# Copper yield and ligand suppression in Cu(I) disproportionation

## 1. System and result

The reaction is

$$2\,\mathrm{CuXL(g)}\rightleftharpoons \mathrm{Cu(s)}+\mathrm{CuX_2(g)}+2\,\mathrm{L(g)}.\tag{1}$$

X is a singly charged anionic ligand and L a neutral ligand, so two Cu(I) centres become one Cu(0) and one Cu(II). For the precursor Cu(hfac)(vtms), X is hexafluoroacetylacetonate (hfac) and L is vinyltrimethylsilane (vtms). Write A for CuXL and B for CuX₂.

**Premises common to both routes.**

- **P1.** The volume $V$ and temperature $T$ are fixed. The gas is a uniform ideal mixture, $p_i=n_iRT/V$. The volume of the deposit is left out.
- **P2.** Reaction (1) is the sole net reaction. A, B and L do not condense.
- **P3.** Neither Cu nor X leaves the vessel. At the start A has the pressure $p_0>0$ and B is absent.
- **P4.** A reservoir that exchanges L and nothing else holds the free ligand at a pressure $p_L>0$. The last part of Section 4 replaces the reservoir by an initial excess.

**Conventions.** The charge of precursor is $n_0=p_0V/RT$. The yield $y=n_{\mathrm{Cu}}/n_0$ is the metal deposited per precursor molecule charged. Running values are $p_A$ and $y$; final values are $p$ and $Y$.

With standard pressure $p^\circ$ and standard chemical potentials $\mu_i^\circ(T)$, define

$$\Delta G^\circ=\mu_{\mathrm{Cu}}^\circ+\mu_B^\circ+2\mu_L^\circ-2\mu_A^\circ,\qquad K=p^\circ e^{-\Delta G^\circ/RT},\qquad K'=\frac{K}{p_L^2}.\tag{2}$$

So $K$ is a pressure and $K'$ an inverse pressure. Two dimensionless abbreviations are

$$u=K'p_0=\frac{Kp_0}{p_L^2},\qquad s=\sqrt{1+8u}.$$

**Result.**

$$\boxed{\;p=\frac{\sqrt{1+8p_0K'}-1}{4K'},\qquad Y=\frac12\left(1-\frac{p}{p_0}\right)<\frac12\;}\tag{3}$$

Route I obtains (3) as the minimum of a free energy, without a mechanism. Route II obtains it as the long-time limit of surface rate equations, without chemical potentials.

## 2. Route I: minimum of the free energy

Further premises: the deposit is pure bulk copper with molar free energy $\mu_{\mathrm{Cu}}^\circ$, nothing is stored on surfaces, and the vessel reaches equilibrium.

### Element balances

Conservation of Cu and of X gives

$$n_0=n_A+n_B+n_{\mathrm{Cu}},\qquad n_0=n_A+2n_B.\tag{4}$$

Subtract: $n_{\mathrm{Cu}}=n_B$. Each atom of metal comes with one molecule of B, which holds two X. By P1 pressures are proportional to amounts, so one variable fixes the composition:

$$p_A=(1-2y)\,p_0,\qquad p_B=y\,p_0,\qquad y=\frac12\left(1-\frac{p_A}{p_0}\right).\tag{5}$$

Neither pressure can be negative. Hence $0\le y\le\tfrac12$, at equilibrium or away from it.

### The potential

At fixed $T$ and $V$ the second law makes the Helmholtz energy of vessel plus reservoir a minimum at equilibrium. The free energy of the reservoir rises by $\mu_L$ per mole of L received.

The vessel holds L in two forms, free ($n_L$) and bound in A ($n_A$). The reservoir receives what the sum $n_L+n_A$ loses. With $F$ the Helmholtz energy of the vessel, the function to minimise is therefore

$$\Phi=F-\mu_L\,(n_L+n_A).\tag{6}$$

Each ideal gas has $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ and contributes $n_i\mu_i-p_iV=n_i(\mu_i-RT)$ to $F$. The deposit contributes $n_{\mathrm{Cu}}\mu_{\mathrm{Cu}}^\circ$. The terms of (6) in $n_L$ add up to $-n_LRT=-p_LV$, a constant by P4. Thus

$$\Phi=n_A(\mu_A-RT-\mu_L)+n_B(\mu_B-RT)+n_{\mathrm{Cu}}\mu_{\mathrm{Cu}}^\circ-p_LV.$$

Insert (5) and collect the standard potentials into $\Delta G^\circ$:

$$\frac{\Phi}{n_0RT}=(1-2y)\left[\ln\frac{(1-2y)p_0}{p^\circ}-1\right]+y\left[\ln\frac{yp_0}{p^\circ}-1\right]+y\left[\frac{\Delta G^\circ}{RT}+2\ln\frac{p_L}{p^\circ}\right]+\text{const}.$$

Three simplifications follow.

- By (2), the last bracket equals $-\ln(K'p^\circ)$.
- The terms in $\ln(p_0/p^\circ)$ give a constant and $-y\ln(p_0/p^\circ)$. Together with the last bracket this makes $-y\ln u$, and $p^\circ$ drops out.
- The two terms $-1$ give $-(1-2y)-y=-1+y$.

Measure $\Phi$ from its initial value, $\varphi=[\Phi(y)-\Phi(0)]/(n_0RT)$:

$$\varphi(y)=(1-2y)\ln(1-2y)+y\ln y+y-y\ln u.\tag{7}$$

The ligand pressure enters through the last term. Raising $p_L$ lowers $u$ and adds to $\varphi$ a term that grows linearly with the amount of metal.

### Existence and uniqueness of the minimum

Differentiate (7):

$$\varphi'(y)=\ln\frac{y}{u\,(1-2y)^2},\qquad \varphi''(y)=\frac1y+\frac{4}{1-2y}.\tag{8}$$

On $0<y<\tfrac12$ the second derivative is positive, so $\varphi'$ rises strictly. It tends to $-\infty$ as $y\to0$ and to $+\infty$ as $y\to\tfrac12$. It therefore has one zero $Y$, strictly inside the interval, and this zero is the global minimum:

$$Y=u\,(1-2Y)^2.\tag{9}$$

By (5), equation (9) reads $p_B=K'p^2$, or $p_Bp_L^2/p^2=K$. This is the law of mass action for (1).

### Solution

Put $p_B=(p_0-p)/2$ into $p_B=K'p^2$:

$$2p^2\,K'+p-p_0=0.\tag{10}$$

The product of the roots is $-\tfrac12\,p_0/K'<0$, so one root is positive and one negative. The positive root is

$$p=\frac{-1+\sqrt{1+8p_0K'}}{4K'}.$$

Since $8u=(s-1)(s+1)$, this root and the yield from (5) can be written

$$\frac{p}{p_0}=\frac{s-1}{4u}=\frac{2}{s+1},\qquad Y=\frac12\,\frac{s-1}{s+1}.\tag{11}$$

For finite $u>0$ we have $s>1$, hence $0<p<p_0$ and $0<Y<\tfrac12$. This proves (3).

## 3. Route II: long-time limit of a surface mechanism

### Mechanism and rate equations

Assume a copper surface with a fixed number $N_s$ of equivalent sites. A site is empty ($\ast$) or carries one CuX fragment; the covered fraction is $\theta$, with $\theta=0$ at the start. Assume two reversible steps:

$$\text{step 1:}\quad \mathrm{A(g)}+\ast\rightleftharpoons \mathrm{CuX}^{\ast}+\mathrm{L(g)},$$

$$\text{step 2:}\quad 2\,\mathrm{CuX}^{\ast}\rightleftharpoons \mathrm{Cu(s)}+\mathrm{B(g)}+2\ast.$$

Twice step 1 plus step 2 is reaction (1). Take the occupations of different sites as uncorrelated, and the rate coefficients as positive and independent of coverage. The net rates per site are

$$r_1=k_1p_A(1-\theta)-k_{-1}p_L\theta,\qquad r_2=k_2\theta^2-k_{-2}\,p_B(1-\theta)^2.\tag{12}$$

Define $K_1=k_1/k_{-1}$, a pure number, and $K_2=k_2/k_{-2}$, a pressure.

One event per site changes a partial pressure by

$$\sigma=\frac{N_sk_BT}{V},$$

the pressure equivalent of a full adsorbed layer. Step 1 consumes one A and makes one fragment. Step 2 consumes two fragments and makes one B. So

$$\frac{dp_A}{dt}=-\sigma r_1,\qquad \frac{d\theta}{dt}=r_1-2r_2,\qquad \frac{dp_B}{dt}=\sigma r_2.\tag{13}$$

Step 2 makes metal and B at the same net rate, so $y=p_B/p_0$. Adsorbed CuX is not counted as metal.

### First integral and the ceiling

By (13) the time derivative of $p_A+\sigma\theta+2p_B$ is $\sigma(-r_1+r_1-2r_2+2r_2)=0$. With the initial values,

$$p_A+\sigma\theta+2p_B=p_0.\tag{14}$$

The motion stays in the region $p_A\ge0$, $p_B\ge0$, $0\le\theta\le1$, because on no boundary does it point outward:

- At $p_A=0$: $r_1\le0$, so $p_A$ does not fall.
- At $p_B=0$: $r_2\ge0$, so $p_B$ does not fall.
- At $\theta=0$: $r_1\ge0$ and $r_2\le0$, so $\theta$ does not fall.
- At $\theta=1$: $r_1<0$ and $r_2>0$, so $\theta$ falls.

Then (14) gives $2p_B\le p_0$. Hence $y\le\tfrac12$ at all times, for any values of the four rate coefficients.

### Stationary state

The first and third equations of (13) require $r_1=0$ and $r_2=0$ separately. With $b=K_1/p_L$, the first condition gives $\theta/(1-\theta)=bp_A$. The second gives $p_B=K_2\,[\theta/(1-\theta)]^2$. So

$$\theta=\frac{bp_A}{1+bp_A},\qquad p_B=\kappa\,p_A^2,\qquad \kappa=K_2b^2=\frac{K_1^2K_2}{p_L^2}.\tag{15}$$

The empty-site fraction has cancelled from the relation between the gas pressures. Insert (15) into (14), and call the stationary precursor pressure $p_\sigma$:

$$p_\sigma+2\kappa p_\sigma^2+\sigma\,\frac{bp_\sigma}{1+bp_\sigma}=p_0.\tag{16}$$

For $p_\sigma\ge0$ the left side rises strictly from zero without bound. There is therefore one stationary state.

For $\sigma\to0$, (16) becomes a quadratic with the roots

$$p_\pm=\frac{-1\pm\sqrt{1+8\kappa p_0}}{4\kappa},\qquad p_-<0<p_+<p_0.\tag{17}$$

To bound the effect of a finite $\sigma$, subtract (16) from $p_++2\kappa p_+^2=p_0$:

$$(p_+-p_\sigma)+2\kappa\,(p_+^2-p_\sigma^2)=\sigma\theta.$$

The two terms on the left have the same sign, and their sum lies between $0$ and $\sigma$. Each therefore lies between $0$ and $\sigma$. With the yields $Y_+=\kappa p_+^2/p_0$ and $Y_\sigma=\kappa p_\sigma^2/p_0$,

$$0<p_+-p_\sigma<\sigma,\qquad 0<Y_+-Y_\sigma<\frac{\sigma}{2p_0}.\tag{18}$$

### Reduction to one equation

Take two limits in turn.

**Fast step 1.** Let $k_1$ and $k_{-1}$ grow at fixed $K_1$. Then $\theta=bp_A/(1+bp_A)$ holds during the reaction. The first two equations of (13) combine to $d(p_A+\sigma\theta)/dt=-2\sigma r_2$, which becomes

$$\left[1+\frac{\sigma b}{(1+bp_A)^2}\right]\frac{dp_A}{dt}=-2\sigma k_{-2}\,\frac{\kappa p_A^2-p_B}{(1+bp_A)^2}.$$

Here $k_2b^2=k_{-2}\kappa$ was used.

**Small surface capacity.** Let $\sigma\to0$ at fixed $p_0$, $b$, $\sigma k_2$ and $\sigma k_{-2}$. The bracket tends to 1, the initial value is $p_A=p_0$, and (14) gives $p_B=(p_0-p_A)/2$. So

$$\frac{dp_A}{dt}=-\sigma k_{-2}\,\frac{2\kappa p_A^2+p_A-p_0}{(1+bp_A)^2}=-2\sigma k_{-2}\kappa\,\frac{(p_A-p_+)(p_A-p_-)}{(1+bp_A)^2}.\tag{19}$$

The right side is negative for $p_+<p_A\le p_0$. The precursor pressure falls monotonically and the yield rises monotonically.

### Integration

Separate the variables in (19) and expand in partial fractions:

$$\frac{(1+bp_A)^2}{(p_A-p_+)(p_A-p_-)}=b^2+\frac{c_+}{p_A-p_+}-\frac{c_-}{p_A-p_-},\qquad c_\pm=\frac{(1+bp_\pm)^2}{p_+-p_-}.$$

Integrate from $p_A$ to $p_0$:

$$2\sigma k_{-2}\kappa\,t=b^2(p_0-p_A)+c_+\ln\frac{p_0-p_+}{p_A-p_+}-c_-\ln\frac{p_0-p_-}{p_A-p_-}.\tag{20}$$

On $p_+\le p_A\le p_0$ the first and third terms are bounded. The second diverges as $p_A\to p_+$, with $c_+>0$. Every pressure above $p_+$ is thus passed in a finite time, and $p_A\to p_+$ as $t\to\infty$.

At long times $p_A-p_+\propto e^{-t/\tau}$ with $\tau=c_+/(2\sigma k_{-2}\kappa)$. Since $p_+-p_-=\sqrt{1+8\kappa p_0}/2\kappa$,

$$\tau=\frac{(1+bp_+)^2}{\sigma k_{-2}\sqrt{1+8\kappa p_0}}.\tag{21}$$

The final state is

$$p=p_+=\frac{\sqrt{1+8\kappa p_0}-1}{4\kappa},\qquad Y=\frac{p_B}{p_0}=\frac12\left(1-\frac{p}{p_0}\right)<\frac12.$$

This is (3), with the constant $\kappa$ built from rate coefficients.

### Matching the constants

The final pressure determines the constant, $\kappa=(p_0-p)/2p^2$, and (10) gives the same expression for $K'$. The two routes thus reach the same state if and only if $\kappa=K'$, that is,

$$\left(\frac{k_1}{k_{-1}}\right)^2\frac{k_2}{k_{-2}}=K=p^\circ e^{-\Delta G^\circ/RT}.\tag{22}$$

This is the detailed-balance condition on the mechanism, and it is imposed from here on. The factor $p_L^{-2}$ arose in each route separately: from two released ligands in Route I, and from two fragments, each with odds $\theta/(1-\theta)\propto1/p_L$, in Route II.

## 4. Consequences

### Ligand suppression of the yield

By (9), $u=Y/(1-2Y)^2$. Take the logarithmic derivative and use (11):

$$\frac{d\ln u}{d\ln Y}=1+\frac{4Y}{1-2Y}=\frac{1+2Y}{1-2Y}=s.$$

Since $u\propto p_L^{-2}$,

$$\left(\frac{\partial\ln Y}{\partial\ln p_L}\right)_{T,\,p_0}=-\frac{2}{s}.\tag{23}$$

Added ligand lowers the yield at every $p_L$. The logarithmic slope lies between $0$ and $-2$.

Equation (9) also bounds both ends of the curve. It gives $Y<u$, and then $(1-2Y)^2>1-4Y>1-4u$. It also gives $1-2Y=\sqrt{Y/u}<1/\sqrt{2u}$. Hence

$$u\,(1-4u)<Y<u,\qquad 0<\frac12-Y<\frac{1}{\sqrt{8u}}.\tag{24}$$

- **Weak suppression, $u\gg1$.** The yield approaches $\tfrac12$, with a deficit below $p_L/\sqrt{8p_0K}$.
- **Crossover, $u=1$.** Here $s=3$, $p=p_0/2$ and $Y=\tfrac14$. The yield is half its ceiling at $p_L=p_{1/2}=\sqrt{Kp_0}$.
- **Strong suppression, $u\ll1$.** The yield approaches $Kp_0/p_L^2$, and falls short of that value by a fraction below $4u$.

To keep the yield at or below a chosen $Y^\ast<\tfrac12$, solve (9) for the ligand pressure:

$$p_L\ge p_L^\ast=(1-2Y^\ast)\sqrt{\frac{Kp_0}{Y^\ast}}.\tag{25}$$

Under (19), $y(t)<Y$, so (25) is sufficient for an exposure of any length.

### Ligand suppression of the rate

At the start of the motion (19), $p_A=p_0$ and $p_B=0$. The initial rate of the yield is $v_0=\sigma k_2\theta^2/p_0$, or

$$v_0=\frac{\sigma k_2}{p_0}\left(\frac{K_1p_0}{p_L+K_1p_0}\right)^2.\tag{26}$$

The rate is suppressed on the pressure scale $K_1p_0$, set by step 1. The yield is suppressed on the scale $p_{1/2}=K_1\sqrt{K_2p_0}$, set by both steps.

For $p_L\to\infty$, both $b$ and $\kappa$ vanish and (21) gives $\tau\to1/(\sigma k_{-2})$. In that limit $v_0$ and $Y$ both fall as $p_L^{-2}$, while the relaxation time stays finite.

### No saturation of the final deposit with the charge

Charge the vessel to the precursor pressure $p_0$ and run it to the final state (3). On an area $S$, reaction (1) then deposits $\Gamma$ atoms per area, where

$$\Gamma=\frac{Yp_0V}{k_BT\,S},\qquad \left(\frac{\partial\ln\Gamma}{\partial\ln p_0}\right)_{T,\,p_L}=1+\frac1s.\tag{27}$$

The exponent lies between 1 and 2, so at fixed $T$, $V$, $S$ and $p_L$ the final deposit $\Gamma$ grows without bound as $p_0$ grows. 

### An excess of ligand in a sealed vessel

Remove the reservoir and start with the ligand pressure $p_{L0}>0$. Reaction (1) releases two L per atom of metal, so $p_L=p_{L0}+2yp_0$.

The minimum of $F$ requires $\mu_{\mathrm{Cu}}^\circ+\mu_B+2\mu_L-2\mu_A=0$. This is (9) with the final ligand pressure, so the sealed-vessel yield $Y_c$ obeys

$$Y_c\,(p_{L0}+2Y_cp_0)^2=Kp_0\,(1-2Y_c)^2.\tag{28}$$

On $0\le Y_c\le\tfrac12$ the left side rises from zero and the right side falls to zero. There is one root, and it lies below $\tfrac12$.

Let $Y$ be the yield (3) at $p_L=p_{L0}$. The final ligand pressure exceeds $p_{L0}$, so $Y_c<Y$ by (23). The slope (23) is greater than $-2$, and $(1+x)^{-2}>1-2x$ for $x>0$, so

$$\frac{Y_c}{Y}>\left(1+\frac{2Y_cp_0}{p_{L0}}\right)^{-2}>1-\frac{4Yp_0}{p_{L0}}.$$

Therefore

$$0<1-\frac{Y_c}{Y}<\frac{4Yp_0}{p_{L0}}<\frac{2p_0}{p_{L0}}.\tag{29}$$

An excess $p_{L0}\gg p_0$ thus replaces the reservoir, with a relative error in the yield bounded by (29).

## 5. Model of Cu(hfac)(vtms) with added vtms

Take $T$ = 450 K, $V$ = 1000 cm³, a copper area $S$ = 100 cm² and $p_0$ = 100 Pa.

Assume $K$ = 10000 Pa, $K_1$ = 2, $k_2$ = 1000 s⁻¹ and a site density of 2 nm⁻². These four values are assumed parameters; all results below belong to the model and not to the real compound.

The final yield $Y$ of (3) is plotted against the vtms pressure on logarithmic axes, for $p_0$ = 100 Pa and $K$ = 10000 Pa. It stays near the ceiling $\tfrac12$ at low pressure, falls to $\tfrac14$ at $p_{1/2}$ = 1000 Pa, and then approaches the bound $u=Kp_0/p_L^2$, a line of slope $-2$. The sealed-vessel yield $Y_c$ of (28), drawn against the initial pressure $p_{L0}$, lies slightly below $Y$ and merges with it for $p_{L0}\gg p_0$.

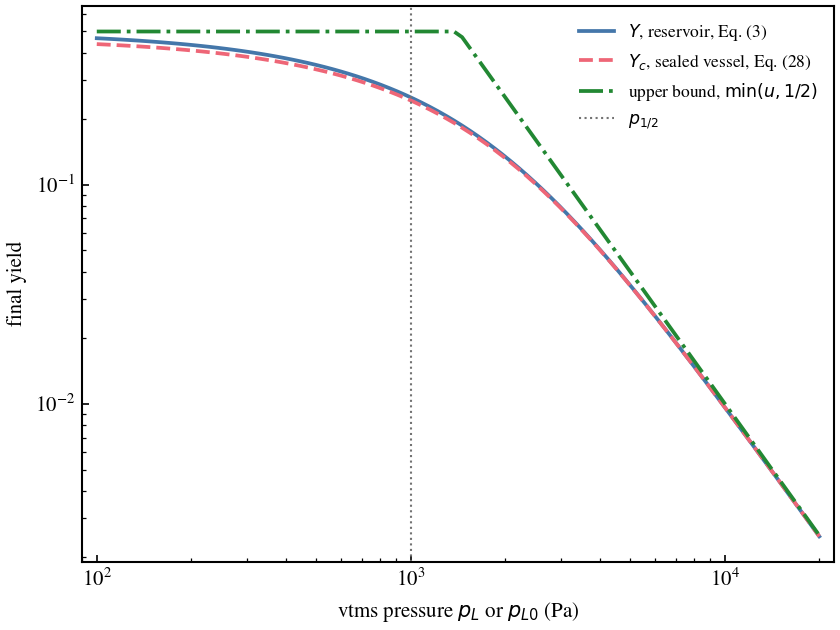

Condition (22) gives $K_2$ = 2500 Pa, and hence $k_{-2}$ = 0.400 Pa⁻¹ s⁻¹. The surface capacity is $\sigma$ = 0.124 Pa. By (18), adsorption lowers the final yield by less than 6.2 × 10⁻⁴.

In the table, $p$ and $Y$ come from (3), $v_0$ from (26) and $\tau$ from (21). The yield $Y_c$ solves (28) with $p_{L0}$ equal to the listed vtms pressure.

| $p_L$ (Pa) | $u$ | $p$ (Pa) | $Y$ | $Y_c$ | $v_0$ (s⁻¹) | $\tau$ (s) |
|---|---|---|---|---|---|---|
| 300 | 11.1 | 19.1 | 0.4046 | 0.3834 | 0.199 | 2.70 |
| 1000 | 1 | 50 | 0.2500 | 0.2421 | 0.0345 | 8.11 |
| 3000 | 0.111 | 84.2 | 0.07884 | 0.07824 | 0.00485 | 16.3 |
| 10000 | 0.0100 | 98.1 | 0.009619 | 0.009615 | 4.78 × 10⁻⁴ | 20.1 |

- The crossover lies at $p_{1/2}$ = 1000 Pa, the second row. There (20) gives 17.8 s to reach nine tenths of the final yield.
- In that row (27) gives $\Gamma$ = 402 atoms per nm², or 201 atoms per site.
- In that row sealing the vessel lowers the yield by 3.2 %, inside the bound $4Yp_0/p_{L0}$ = 10 % of (29).
- By (25), a yield of at most $Y^\ast$ = 0.01 requires a vtms pressure of at least 9800 Pa.

## 6. What each route assumes

### Both routes

- **Ideal gas at fixed $V$ and $T$ (P1).** One constant factor converts amounts to pressures. This turns the balance of X into $p_A+2p_B=p_0$ when no X is adsorbed.
- **No other outlet for X (P2, P3).** The ceiling $\tfrac12$ rests on this premise and on no value of $K$. If an amount $n_X$ of X went into a copper-free product, the second balance in (4) would read $n_0=n_A+2n_B+n_X$. The yield would then be $y=\tfrac12(1-p_A/p_0)+n_X/2n_0$.
- **No B at the start and none removed (P3).** This sets $p_B=yp_0$, which gives the left side of (9).
- **Constant $p_L$ (P4).** This makes $K'$ a constant and the equation for $p$ a quadratic. A sealed vessel obeys the cubic (28), with the difference bounded by (29).

### Route I

- **Equilibrium is reached.** The route identifies the minimum of $\Phi$ and contains no time scale.
- **The deposit is pure bulk copper.** No surface or nucleation term enters $F$. A constant excess $\delta\mu$ in the molar free energy of the deposit would add $y\,\delta\mu/RT$ to (7), replacing $K$ by $Ke^{-\delta\mu/RT}$ in (3).
- **Nothing is adsorbed.** The balances (4) count the gas and the metal.
- **No mechanism is specified.** Result (3) therefore holds for every mechanism that brings (1) to equilibrium under these premises.

### Route II

- **A copper surface exists from the start.** Its $N_s$ equivalent sites are renewed as metal is added, so there is no nucleation stage.
- **Two reversible steps obey the rate laws (12).** Site occupations are uncorrelated, and CuX is the sole adsorbed species.
- **The surface capacity is small.** Result (3) is the limit $\sigma\to0$; at finite $\sigma$ the stationary state differs from it within the bounds (18).
- **Step 1 is fast.** This premise enters the approach to the final state, (19)–(21), and the initial rate (26). The ceiling from (14) and the stationary state (16) hold without it.
- **The rate coefficients obey (22).** The form of (3) follows without this condition. The condition identifies the kinetic constant $K_1^2K_2$ with the thermodynamic constant $K$.